# Thermal resistance of a strip channel on a cooled dielectric: notes in the margin

**Conventions.** A dielectric layer of thickness $h$ and constant conductivity $k_d$ fills $0<y<h$, with $y$ pointing down from its upper face. A channel strip covers $|x|<L/2$ of that face and has width $W$ along the third axis. The strip has one temperature, in perfect contact with the dielectric. The rest of the upper face is insulated, and so are the end planes of the layer at the two ends of $W$. The lower face is a heat sink. The state is steady, and $\theta$ denotes the temperature rise above the sink, with $\theta=\theta_0$ on the strip and $\theta\to0$ for $|x|\to\infty$. All the heat $P$ made in the channel enters the dielectric, and $R=\theta_0/P$.

The complete elliptic integral is written as a function of the modulus $p$:

$$K(p)=\int_0^1\frac{ds}{\sqrt{(1-s^2)(1-p^2s^2)}},\qquad p'=\sqrt{1-p^2}.$$

A routine that takes the parameter $m$ instead must be given $m=p^2$.

The claim to be built up is

$$R=\frac{K(p')}{2k_dW\,K(p)},\qquad p=\tanh\frac{\pi L}{4h}.$$

## Note 1. Why a rectangle settles the matter

**Problem.** Suppose an analytic, one-to-one function $w=\xi+i\eta$ of $z=x+iy$ carries the layer to a rectangle of length $A$ along $\xi$ and height $B$ along $\eta$. The strip becomes the side $\eta=0$, the sink the side $\eta=B$, and the two insulated parts become the other sides. Find $R$.

**Solution.** Try $\theta=\theta_0(1-\eta/B)$. The imaginary part of an analytic function is harmonic, so $\theta$ obeys the steady heat equation. It equals $\theta_0$ on the strip and $0$ on the sink.

On an insulated part $\xi$ is constant. By the Cauchy–Riemann equations the normal derivative of $\eta$ equals, up to sign, the derivative of $\xi$ along the boundary, which is zero. No heat crosses there, as required.

The heat flux into the dielectric is $-k_d\,\partial\theta/\partial y$ at $y=0$. With $\partial\eta/\partial y=\partial\xi/\partial x$ the total is

$$P=\frac{k_dW\theta_0}{B}\int_{-L/2}^{L/2}\frac{\partial\xi}{\partial x}\,dx=k_dW\theta_0\frac{A}{B}.$$

Hence

$$R=\frac{B}{k_dWA}.$$

The shape of the layer enters through the ratio $B/A$. What remains is to find the rectangle.

## Note 2. Where the hyperbolic tangent comes from

**Problem.** Show that $t=\tanh(\pi z/2h)$ carries the layer to the upper half-plane, and find the images of strip, insulated face and sink.

**Solution.** Put $\pi z/2h=u+iv$, so that $0<v<\pi/2$. Separating the parts gives

$$\operatorname{Im}\tanh(u+iv)=\frac{\sin2v}{\cosh2u+\cos2v}>0.$$

The layer therefore lands in the upper half-plane. Its faces land on the real axis:

- On the upper face $v=0$ and $t=\tanh u$, which runs once through $-1<t<1$.
- On the lower face $v=\pi/2$ and $t=\coth u$, which runs once through $|t|>1$, with the point below the strip centre sent to infinity.

The boundary is covered once, so the map is one-to-one. The strip ends $x=\pm L/2$ go to $t=\pm p$ with $p=\tanh(\pi L/4h)$. The 4 in this modulus is the 2 of the map times the 2 of the half-length.

With $s=t/p$ the three parts of the boundary are:

| Part | Image |
|---|---|
| strip | $\lvert s\rvert<1$ |
| insulated face | $1<\lvert s\rvert<1/p$ |
| sink | $\lvert s\rvert>1/p$ |

## Note 3. The sides of the rectangle, with their phases

**Problem.** Show that

$$w=\int_0^s\frac{d\sigma}{\sqrt{(1-\sigma^2)(1-p^2\sigma^2)}}$$

carries the upper half-plane to a rectangle, find its sides, and obtain $R$.

**Solution.** Take the root positive for $|s|<1$. As $s$ runs from $-1$ to $1$, $w$ runs along the real axis from $-K(p)$ to $K(p)$. So $A=2K(p)$.

Now pass the point $s=1$ through the upper half-plane. The argument of $1-s$ goes from $0$ to $-\pi$, so $(1-s)^{-1/2}$ gains the factor $e^{i\pi/2}=i$. The path of $w$ turns upward by a right angle. Its length up to $s=1/p$ is

$$B=\int_1^{1/p}\frac{ds}{\sqrt{(s^2-1)(1-p^2s^2)}}.$$

Substitute $s=(1-p'^2\tau^2)^{-1/2}$. Then

$$s^2-1=\frac{p'^2\tau^2}{1-p'^2\tau^2},\qquad 1-p^2s^2=\frac{p'^2(1-\tau^2)}{1-p'^2\tau^2},\qquad ds=\frac{p'^2\tau\,d\tau}{(1-p'^2\tau^2)^{3/2}}.$$

The limits become $0$ and $1$, and

$$B=\int_0^1\frac{d\tau}{\sqrt{(1-\tau^2)(1-p'^2\tau^2)}}=K(p').$$

At $s=1/p$ a second factor $i$ arises, and the path turns to the left. The substitution $s=1/(p\sigma)$ turns the remaining length, from $s=1/p$ to infinity, into $K(p)$. The path thus reaches $iK(p')$ at infinity. The mirror-image path from negative $s$ meets it there, and the rectangle closes. Since its boundary is traversed once, the argument principle makes the map one-to-one.

Note 1 with $A=2K(p)$ and $B=K(p')$ gives

$$\boxed{R=\frac{K(p')}{2k_dW\,K(p)}}$$

The factor 2 belongs to the two halves of the strip, each of image length $K(p)$.

## Note 4. How the heat leaves the strip

**Problem.** Find the flux $q(x)$ under the strip and compare its value at the centre with its mean.

**Solution.** By Note 1, $q=(k_d\theta_0/K(p'))\,d\xi/dx$. Write $X=\pi x/2h$ and $a=\pi L/4h$, so that $p=\tanh a$ and $s=\tanh X/\tanh a$. The chain rule gives

$$\frac{d\xi}{dX}=\frac{\operatorname{sech}^2X}{\tanh a\,\sqrt{(1-s^2)(1-\tanh^2X)}}=\frac{\cosh a}{\sqrt{\sinh^2a-\sinh^2X}},$$

and therefore

$$q(x)=\frac{\pi k_d\theta_0}{2hK(p')}\,\frac{\cosh a}{\sqrt{\sinh^2a-\sinh^2(\pi x/2h)}}.$$

The flux is smallest at the centre and diverges at each edge as the inverse square root of the distance from the edge. This divergence is integrable. The substitution $\sinh X=\sinh a\,\sin\varphi$ removes it:

$$d\xi=\frac{\cosh a\,d\varphi}{\sqrt{1+\sinh^2a\,\sin^2\varphi}},\qquad -\frac{\pi}{2}<\varphi<\frac{\pi}{2}.$$

The mean flux is $P/(WL)=2k_d\theta_0K(p)/(K(p')L)$. Hence

$$\frac{q(0)}{\bar q}=\frac{a}{p\,K(p)}.$$

For $L/h\to0$ this ratio tends to $2/\pi$, because $p/a\to1$ and $K(p)\to\pi/2$.

## Note 5. A check that adds up line sources

**Problem.** Find the temperature on the upper face due to a line source on that face. Then use the flux of Note 4 to test that the strip is isothermal and that $R$ has the right size.

**Solution.** Let a line source at $x=0$ deliver the power $P_1$ per unit width. Consider

$$\theta_1=-\frac{P_1}{\pi k_d}\ln\left|\tanh\frac{\pi z}{4h}\right|.$$

It is harmonic in the layer. On the upper face the argument of the tangent is real, so the phase of the tangent is constant on each side of the source and no heat crosses. On the lower face

$$\left|\tanh\left(u+\frac{i\pi}{4}\right)\right|^2=\frac{\sinh^2u+\tfrac12}{\sinh^2u+\tfrac12}=1,$$

so $\theta_1=0$. Near the source $\theta_1$ varies as $-(P_1/\pi k_d)\ln r$. The flux through a small half-circle of radius $r$ is then $k_d\cdot P_1/(\pi k_dr)\cdot\pi r=P_1$, as it should be.

Adding the sources $q(x')\,dx'$ gives, on the upper face,

$$\theta(x)=\frac{1}{\pi k_d}\int_{-L/2}^{L/2}q(x')\ln\coth\frac{\pi|x-x'|}{4h}\,dx'.$$

Insert $q\,dx'=(k_d\theta_0/K(p'))\,d\xi$. The strip is at $\theta_0$ if

$$J(X)=\int\ln\coth\frac{|X-X'|}{2}\,d\xi(X')=\pi K(p')$$

at each point $X$ of the strip. Take $L=$ 20 nm and $h=$ 100 nm. Numerical integration in the variable $\varphi$ gives $J=$ 10.2393 at the centre and $J=$ 10.2393 at the point $\varphi=\pi/6$. The right-hand side is 10.2393. The two points have the same temperature, and its size agrees with the boxed formula.

## Note 6. The narrow strip and the number 16

**Problem.** Derive the limit of $R$ for $L/h\to0$ and the first correction to it.

**Solution.** The delicate quantity is $K(p')$ for small $p$. In the integral for $B$ in Note 3 the substitution $s\to1/(ps)$ exchanges the ranges below and above $s=1/\sqrt p$ and leaves the integrand unchanged. So

$$K(p')=2\int_1^{1/\sqrt p}\frac{ds}{\sqrt{s^2-1}\,\sqrt{1-p^2s^2}}.$$

On this range $0<p^2s^2\le p$. The second root therefore lies between $\sqrt{1-p}$ and $1$, which encloses the integral:

$$2\operatorname{arcosh}\frac{1}{\sqrt p}<K(p')<\frac{2}{\sqrt{1-p}}\operatorname{arcosh}\frac{1}{\sqrt p}.$$

The lower bound can be written as

$$2\operatorname{arcosh}\frac1{\sqrt p}=\ln\frac{(1+\sqrt{1-p})^2}{p},$$

and its difference from $\ln(4/p)$ tends to zero. The gap between the bounds is of order $p\ln(1/p)$ and vanishes too. Hence $K(p')-\ln(4/p)\to0$.

With $K(p)\to\pi/2$ and $p/a\to1$, where $a=\pi L/4h$, the leading form is

$$R\simeq\frac{1}{\pi k_dW}\ln\frac{16h}{\pi L}.$$

One factor 4 in the logarithm comes from $K(p')$, the other from the modulus.

For the correction use the known expansion

$$K(p')=\frac{2}{\pi}K(p)\ln\frac4p-\frac{p^2}{4}+\dots$$

Division by $K(p)$ gives

$$\frac{\pi K(p')}{2K(p)}=\ln\frac4p-\frac{p^2}{4}+\dots$$

From $p=a-a^3/3+\dots$ follows $\ln(4/p)=\ln(4/a)+a^2/3+\dots$. The sum of the quadratic terms is $a^2/3-a^2/4=a^2/12$, so

$$R=\frac{1}{\pi k_dW}\left[\ln\frac{16h}{\pi L}+\frac{1}{12}\left(\frac{\pi L}{4h}\right)^2+\dots\right].$$

The correction is positive and quadratic in $L/h$.

## Note 7. The wide strip and its edges

**Problem.** Show that the same formula returns to one-dimensional conduction for $L/h\to\infty$, and find the contribution of the edges.

**Solution.** Now $p'=1/\cosh a$ is small. Exchanging $p$ and $p'$ in Note 6 gives $K(p)-\ln(4/p')\to0$, while $K(p')\to\pi/2$. Since $p'e^{a}\to2$,

$$K(p)-(a+\ln2)\to0.$$

The deviation of $K(p')$ from $\pi/2$ is of order $p'^2$, which vanishes even when multiplied by $a$. Therefore

$$\frac{1}{k_dWR}=\frac{2K(p)}{K(p')}\to\frac{4}{\pi}(a+\ln2)=\frac{L}{h}+\frac{4\ln2}{\pi}.$$

Equivalently,

$$R\simeq\frac{h}{k_dW\left(L+\dfrac{4\ln2}{\pi}h\right)}.$$

The first term is the one-dimensional conductance. Spreading at the two edges acts like an added strip length of $(2\ln2/\pi)h$ at each edge.

The scaled resistance $k_dWR$ is plotted against $L/h$ for the closed form, the leading narrow-strip form of Note 6 and the wide-strip form with its edge term; in this scaling no other parameter enters. The narrow-strip form follows the closed form at small $L/h$ and drops below it for wide strips, while the wide-strip form does the reverse. Around $L=h$ the two meet, and both lie close to the closed form.

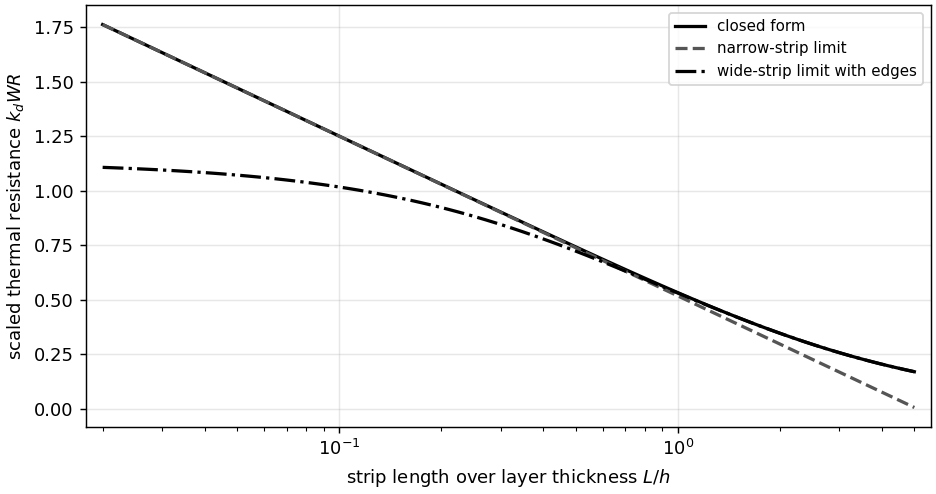

## Note 8. An InSnO channel above alumina

**Problem.** An InSnO channel of length $L=$ 20 nm lies above $h=$ 100 nm of Al$_2$O$_3$, whose lower face is the heat sink. As a model, take an assumed film conductivity $k_d=$ 1.5 W/(m K), an assumed channel width $W=$ 1000 nm and an assumed dissipated power $P=$ 0.1 mW. Find the thermal resistance and the temperature rise. Compare the closed form with its narrow-strip limit and with the one-dimensional estimate $h/(k_dLW)$, also for layers of 50 nm and 200 nm.

**Solution.** The modulus is $p=\tanh(\pi L/4h)=$ 0.1558, and the complementary modulus is $p'=$ 0.9878. The elliptic integrals are $K(p)=$ 1.580 and $K(p')=$ 3.259. The boxed formula then gives

$R=$ 687 K/mW,

and the channel is warmer than the sink by

$\theta_0=PR=$ 68.7 K.

The flux at the channel centre is 0.638 times its mean, by Note 4.

For the three thicknesses, with the other data unchanged:

| $h$ (nm) | closed form (K/mW) | narrow-strip limit (K/mW) | one-dimensional (K/mW) |
|---|---|---|---|
| 50 | 541.6 | 539.9 | 1667 |
| 100 | 687.4 | 687.0 | 3333 |
| 200 | 834.2 | 834.1 | 6667 |

At $h=$ 100 nm the narrow-strip limit lies below the closed form by 0.063 percent. The one-dimensional estimate is larger than the closed form by a factor of 4.85, because it leaves out the sideways spreading of the heat.

The thickness acts through a logarithm. In the narrow-strip limit each doubling of $h$ adds the fixed amount $\ln2/(\pi k_dW)=$ 147 K/mW. The closed form gives an increase of 147 K/mW between the last two rows. Thinning the layer from 100 nm to 50 nm lowers the temperature rise of this model from 68.7 K to 54.2 K, whereas the one-dimensional estimate would halve it.